# Spin and orbital exchange on a bond with two degenerate orbitals

Conventions I keep throughout. A bond joins sites 1 and 2. The orbitals are $a=xz$ and $b=yz$, with the bond along $z$, the $c$ axis. Spins $\mathbf s_i$ are spin-1/2 operators in units of $\hbar$. The pseudospin $\boldsymbol\tau_i$ is a spin-1/2 operator on the orbital index, with $\tau^z=+1/2$ for $a$ and $-1/2$ for $b$. A positive coefficient of a spin product favours antiparallel spins. $U$ is the Coulomb energy of two electrons in one orbital, and $J$ is the Hund coupling. I assume $U>3J\ge 0$.

## Problem 1. Why is the hopping diagonal?

A straight bond along $z$ has the mirror planes $x\to-x$ and $y\to-y$ and a fourfold axis. An oxygen ion sits at its centre, and electrons move between the metal sites through the oxygen $p$ orbitals alone. Find the hopping matrix among $xz$, $yz$ and $xy$.

**Solution.** I list the parities under ($x\to-x$, $y\to-y$):

- $xz$: (odd, even)
- $yz$: (even, odd)
- $xy$: (odd, odd)

All three differ, so no hopping term can mix them. The oxygen orbitals $p_x$, $p_y$, $p_z$ carry (odd, even), (even, odd) and (even, even). Thus $xz$ passes through $p_x$ and $yz$ through $p_y$, while $xy$ finds no partner and stays put.

The fourfold rotation turns $xz$ into $yz$ on both sites at once, up to a sign common to both sites. The two amplitudes are therefore equal:

$$H_t=-t\sum_{m=a,b}\sum_\sigma\left(c^\dagger_{2m\sigma}c_{1m\sigma}+c^\dagger_{1m\sigma}c_{2m\sigma}\right).$$

An electron keeps both its spin and its orbital when it hops.

## Problem 2. Exchange without Hund coupling

Put one electron on each site, in $a$ or $b$. Two electrons on one site cost $U$, whatever their orbitals and spins ($J=0$). For $t\ll U$, find the effective Hamiltonian to second order in $t$.

**Solution.** I merge orbital and spin into one label $\alpha$ with four values and write

$$|\alpha\beta\rangle=c^\dagger_{1\alpha}c^\dagger_{2\beta}|0\rangle .$$

A hop from 1 to 2 gives $-t\,c^\dagger_{2\alpha}c^\dagger_{2\beta}|0\rangle$, which vanishes for $\alpha=\beta$ by the Pauli principle. From there either electron can go back to site 1:

$$t^2\left(c^\dagger_{1\alpha}c^\dagger_{2\beta}+c^\dagger_{2\alpha}c^\dagger_{1\beta}\right)|0\rangle=t^2\left(|\alpha\beta\rangle-|\beta\alpha\rangle\right).$$

The minus sign comes from reordering two fermion operators. The detour through site 1 gives the same again. With the energy denominator $U$ and the minus sign of second-order perturbation theory,

$$H=-\frac{2t^2}{U}\,(1-\mathcal P),\qquad \mathcal P|\alpha\beta\rangle=|\beta\alpha\rangle .$$

Next I write the swap $\mathcal P$ with spin operators. For two spins 1/2, $\mathbf s_1\cdot\mathbf s_2$ is $1/4$ in the triplet and $-3/4$ in the singlet, so $2\,\mathbf s_1\cdot\mathbf s_2+1/2$ is $+1$ and $-1$ there. That is the spin swap. The orbital swap has the same form, and $\mathcal P$ is their product:

$$H=\frac{2t^2}{U}\left[\left(2\,\mathbf s_1\cdot\mathbf s_2+\tfrac12\right)\left(2\,\boldsymbol\tau_1\cdot\boldsymbol\tau_2+\tfrac12\right)-1\right].$$

This is the Kugel-Khomskii Hamiltonian for diagonal hopping at $J=0$.

## Problem 3. Symmetry, levels, and the sign of the spin exchange

Find the symmetry and the spectrum of this $H$. Then find the spin exchange for three orbital states: both electrons in $a$, one fixed in $a$ and the other in $b$, and the orbital singlet.

**Solution.** Let $V$ be any unitary $4\times4$ matrix acting on the label $\alpha$. Acting with $V$ on both sites commutes with swapping the sites' labels. Hence $H$ is SU(4) symmetric: spin and orbital can be rotated into each other.

The swap has eigenvalue $+1$ on the symmetric states and $-1$ on the antisymmetric ones. Of the sixteen states, ten are symmetric and have energy 0. The other six have energy $-4t^2/U$. An antisymmetric state pairs one symmetric factor with one antisymmetric factor, so the six are

- spin triplet times orbital singlet (three states),
- spin singlet times orbital triplet (three states).

At $J=0$ the bond has no preference between parallel and antiparallel spins.

The preference appears once the orbitals are specified. The factor multiplying $\mathbf s_1\cdot\mathbf s_2$ is

$$\frac{2t^2}{U}\left(4\,\langle\boldsymbol\tau_1\cdot\boldsymbol\tau_2\rangle+1\right).$$

| Orbital state | Mean of τ₁·τ₂ | Spin exchange |
|---|---|---|
| both in $a$ | $1/4$ | $+4t^2/U$ |
| fixed $a$ and $b$ | $-1/4$ | $0$ |
| orbital singlet | $-3/4$ | $-4t^2/U$ |

The singlet is ferromagnetic even without Hund coupling. The fixed pair is half singlet and half triplet in its orbital part, and the two contributions cancel.

## Problem 4. Two electrons on one site with Hund coupling

Now I replace the uniform cost $U$ by the Kanamori interaction with $U'=U-2J$:

$$\begin{aligned}H_K={}&U\sum_m n_{m\uparrow}n_{m\downarrow}+U'\sum_{m\ne n}n_{m\uparrow}n_{n\downarrow}+(U'-J)\sum_{m<n,\sigma}n_{m\sigma}n_{n\sigma}\\&-J\sum_{m\neq n}c^\dagger_{m\uparrow}c_{m\downarrow}c^\dagger_{n\downarrow}c_{n\uparrow}+J\sum_{m\neq n}c^\dagger_{m\uparrow}c^\dagger_{m\downarrow}c_{n\downarrow}c_{n\uparrow}.\end{aligned}$$

Find the levels of two electrons in $a$ and $b$.

**Solution.** I take one electron up and one down, and let $(mn)$ stand for $c^\dagger_{m\uparrow}c^\dagger_{n\downarrow}|0\rangle$. In the order $(aa),(ab),(ba),(bb)$ the interaction is

$$K=\begin{pmatrix}U&0&0&J\\0&U'&J&0\\0&J&U'&0\\J&0&0&U\end{pmatrix}.$$

The spin-flip term enters with $+J$, because reordering the fermion operators reverses its sign. The eigenstates can be read off:

| State | Spin | Energy |
|---|---|---|
| $(ab)-(ba)$ | triplet | $U-3J$ |
| $(ab)+(ba)$ | singlet | $U-J$ |
| $(aa)-(bb)$ | singlet | $U-J$ |
| $(aa)+(bb)$ | singlet | $U+J$ |

The spin follows from exchanging the orbitals of the up and the down electron: an even combination is a singlet, an odd one a triplet. The parallel pair, with energy $U'-J=U-3J$, completes the triplet.

## Problem 5. The bond with Hund coupling

Find the energies of the six bound states for $J>0$, and an operator form of the Hamiltonian.

**Solution.** I stay with one up and one down electron, now on two sites. Hopping moves an electron between sites and leaves its orbital alone. The on-site matrix $K$ acts on the orbitals alone. I can therefore choose any eigenvector of $K$ for the orbital part, with eigenvalue $V$, and it stays unchanged. What remains is a one-orbital dimer with Coulomb energy $V$.

In that dimer, the even combination of the two states with separated electrons couples to the even combination of the two doubly occupied states:

$$\begin{pmatrix}0&-2t\\-2t&V\end{pmatrix},\qquad E=\frac{V-\sqrt{V^2+16t^2}}{2}\;\to\;-\frac{4t^2}{V}\quad(t\ll V).$$

Inserting the four values of $V$, and using spin rotation for the two remaining triplet components, I get

- spin triplet, orbital singlet: $-4t^2/(U-3J)$, three states;
- spin singlets: $-4t^2/(U-J)$, twice;
- spin singlet: $-4t^2/(U+J)$, once.

The ten other states stay at zero. Hund coupling lifts the tie of Problem 3 in favour of parallel spins.

For the operator form I need projectors. Those on spin triplet and spin singlet are $3/4+\mathbf s_1\cdot\mathbf s_2$ and $1/4-\mathbf s_1\cdot\mathbf s_2$. The orbital singlet has $1/4-\boldsymbol\tau_1\cdot\boldsymbol\tau_2$. The state $(aa+bb)/\sqrt2$ has $\tau^x_1\tau^x_2=\tau^z_1\tau^z_2=1/4$ and $\tau^y_1\tau^y_2=-1/4$, which gives its projector

$$Q=\tfrac14+\tau^x_1\tau^x_2-\tau^y_1\tau^y_2+\tau^z_1\tau^z_2 .$$

The other two orbital triplet states share the projector $1/2+2\tau^y_1\tau^y_2$. Collecting terms,

$$H=-4t^2\left\{\frac{\left(\frac34+\mathbf s_1\cdot\mathbf s_2\right)\left(\frac14-\boldsymbol\tau_1\cdot\boldsymbol\tau_2\right)}{U-3J}+\left(\tfrac14-\mathbf s_1\cdot\mathbf s_2\right)\left[\frac{\frac12+2\tau^y_1\tau^y_2}{U-J}+\frac{Q}{U+J}\right]\right\}.$$

At $J=0$ the brackets combine into the SU(4) form of Problem 2. For $J>0$ the Hamiltonian still commutes with $\tau^y_1+\tau^y_2$, because $x$ and $z$ enter it alike. The two singlets at $-4t^2/(U-J)$ can be combined into states with total $\tau^y=\pm1$, which explains why they stay degenerate.

## Problem 6. A second electron in $xy$: the vanadate bond

In LaVO₃ the formal charges La³⁺ and O²⁻ leave V³⁺ with two $d$ electrons. So the one-electron result needs an extension. I treat a model of the $c$-axis bond with these premises:

- the bond is straight, as in Problem 1;
- $xy$ lies low enough to hold one electron on every site;
- the other electron is in $xz$ or $yz$, which are degenerate;
- the two spins on a site form $S=1$, with $t^2/U\ll J$ and $t\ll U-3J$.

The Kanamori interaction now runs over all three orbitals. Find the exchange Hamiltonian.

**Solution.** *Form.* The $xy$ electron does not hop. On the site that loses and regains an electron, the net action is $c^\dagger_{m\sigma}c_{m'\sigma'}$. Its spin part is a scalar or a vector, and within $S=1$ a vector is proportional to $\mathbf S$. Rotation invariance then leaves $A+B\,\mathbf S_1\cdot\mathbf S_2$ for each orbital state.

The orbital states do not mix either. The model is unchanged by $a\to-a$ and by $a\leftrightarrow b$, and the four combinations $ab-ba$, $ab+ba$, $aa-bb$, $aa+bb$ have four different pairs of parities. So two spin configurations per orbital state are enough: both spins up, where $\langle\mathbf S_1\cdot\mathbf S_2\rangle=1$, and the configuration with $S^z=+1$ on site 1 and $-1$ on site 2, where it is $-1$.

*Energies of the virtual states.* Each site starts at $U'-J=U-3J$. After a hop one site has a lone $xy$ electron and the other has three electrons. The $xy$ level is singly occupied throughout, so its position drops out.

With three electrons in $xy$, $a$, $b$, each pair contributes $U'$ minus $J$ times its spin swap. For one up spin among three, the sum of the three swaps is the $3\times3$ matrix of ones, with eigenvalues 3, 0, 0. The levels are $3U-9J$ (spin 3/2) and $3U-6J$ (spin 1/2, twice). Subtracting $2(U-3J)$, I find excitation energies $U-3J$ and $U$.

With $xy$ single and $a$ or $b$ doubly occupied, the diagonal energy is $U+U'+(U'-J)=3U-5J$, and pair hopping adds $\pm J$. The excitation energies are $U+2J$ for $aa+bb$ and $U$ for $aa-bb$.

*Both spins up.* The mobile electrons have equal spin, so the argument of Problem 2 applies to the orbitals alone. The orbital singlet gains $-4t^2/(U-3J)$ and the triplets gain nothing.

*Opposite spins.* An up electron from site 1 joins two down electrons on site 2. From $(ab-ba)/\sqrt2$ the hop produces, up to a common sign, the even combination of "up in $a$" and "up in $b$". The relative sign again comes from the fermion order. This combination has weight $2/3$ on the spin-3/2 state and $1/3$ on spin 1/2. Counting both hop directions,

$$A-B=-2t^2\left[\frac{2}{3(U-3J)}+\frac{1}{3U}\right].$$

From $(ab+ba)/\sqrt2$ comes the odd combination, which is pure spin 1/2, and the energy is $-2t^2/U$. The states $aa\mp bb$ give $-2t^2/U$ and $-2t^2/(U+2J)$.

*Result.* Solving for $A$ and $B$, the orbital singlet has

$$h_{\rm s}=-\frac{4t^2}{3(U-3J)}\left(2+\mathbf S_1\cdot\mathbf S_2\right)-\frac{t^2}{3U}\left(1-\mathbf S_1\cdot\mathbf S_2\right),$$

and each orbital triplet state has

$$h_{\rm t}=-\frac{t^2}{W}\left(1-\mathbf S_1\cdot\mathbf S_2\right),$$

with $W=U$ for $ab+ba$ and $aa-bb$, and $W=U+2J$ for $aa+bb$. The Kugel-Khomskii structure survives: the singlet wants parallel spins, the triplets antiparallel ones. The denominators and weights have changed.

## Problem 7. Numbers for the model $c$-axis bond

Take assumed parameters $t=$ 0.15 eV, $U=$ 4.5 eV and $J=$ 0.6 eV. Evaluate the one-electron bond and the vanadate-type bond. Find the ground state of the latter and its spin exchange for different orbital states.

**Solution.** *One electron per site.* At $J=0$ all six bound states would lie at −20.0 meV. With Hund coupling the spin triplet moves to −33.3 meV, the singlet pair to −23.1 meV and the last singlet to −17.6 meV. For the triplet, the square-root formula of Problem 5 gives −32.9 meV.

*Vanadate-type bond.* For total spin 2, 1, 0 the product $\mathbf S_1\cdot\mathbf S_2$ equals $1$, $-1$, $-2$. The levels in meV are:

| Orbital state | Total spin 2 | Total spin 1 | Total spin 0 |
|---|---|---|---|
| $ab-ba$ | −33.3 | −14.4 | −5.00 |
| $ab+ba$ and $aa-bb$ | 0 | −10.0 | −15.0 |
| $aa+bb$ | 0 | −7.89 | −11.8 |

The ground state is the orbital singlet with total spin 2, fivefold degenerate. This ordering does not hinge on my parameters. Within the orbital singlet, the coefficient of $\mathbf S_1\cdot\mathbf S_2$ is negative, so spin 2 is lowest there. The best an orbital triplet can do is $-3t^2/U$, which lies above $-4t^2/(U-3J)$ for every $J$ between 0 and $U/3$. With the chosen parameters the next level lies 18.3 meV higher and has total spin 0.

*Spin exchange.* I read off the coefficient $B$ of $\mathbf S_1\cdot\mathbf S_2$. For the orbital singlet,

$$B_{\rm s}=-\frac{t^2}{3}\left(\frac{4}{U-3J}-\frac1U\right).$$

For electrons fixed in $a$ on one site and $b$ on the other, I average the singlet and the $ab+ba$ coefficients:

$$B_{ab}=-\frac{2t^2}{3}\left(\frac{1}{U-3J}-\frac1U\right).$$

For both electrons fixed in $a$, I average over $aa+bb$ and $aa-bb$:

$$B_{aa}=\frac{t^2}{2}\left(\frac1U+\frac1{U+2J}\right).$$

The values are $B_{\rm s}=$ −9.44 meV, $B_{ab}=$ −2.22 meV and $B_{aa}=$ 4.47 meV.

The three cases repeat the table of Problem 3. Equal orbitals give antiferromagnetic exchange. Fixed alternating orbitals give a ferromagnetic exchange that rests on Hund coupling and tends to zero with $J/U$. The orbital singlet gives a ferromagnetic exchange that keeps the value $-t^2/U$ as $J/U$ becomes small, within the premise $t^2/U\ll J$. In this model, $B_{\rm s}$ is 4.25 times $B_{ab}$: letting the $xz$ and $yz$ electrons form a singlet on the $c$-axis bond strengthens its ferromagnetism by that factor.

Reading off the coefficient $B$ for the three orbital states can be repeated at other Hund couplings, and the plot shows the result against $J$ at fixed $t=$ 0.15 eV and $U=$ 4.5 eV. Towards small $J$, $B_{ab}$ tends to zero while $B_{\rm s}$ approaches $-t^2/U$. With growing $J$ both become more strongly ferromagnetic, whereas $B_{aa}$ stays antiferromagnetic and changes little.

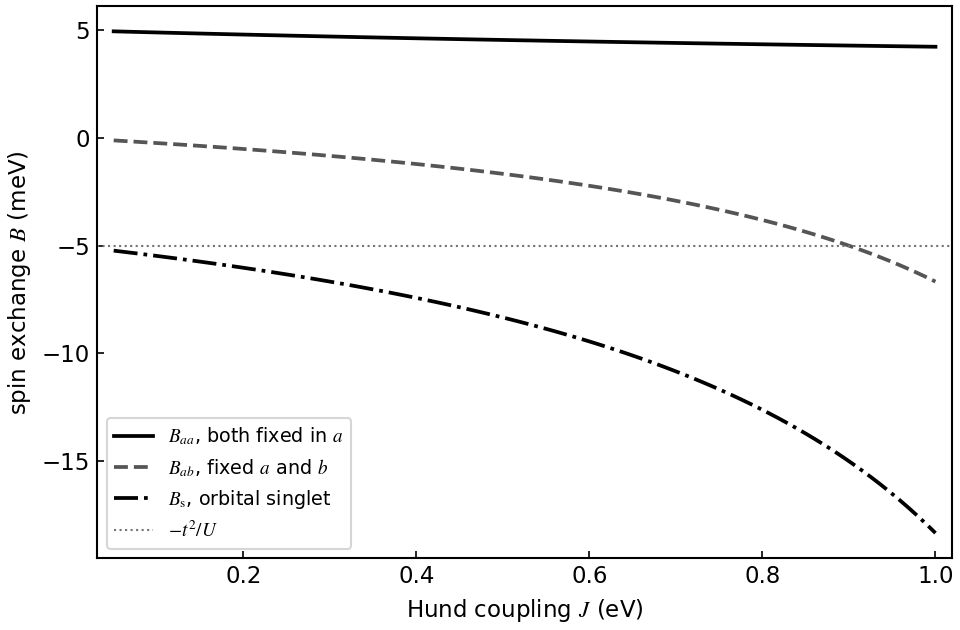

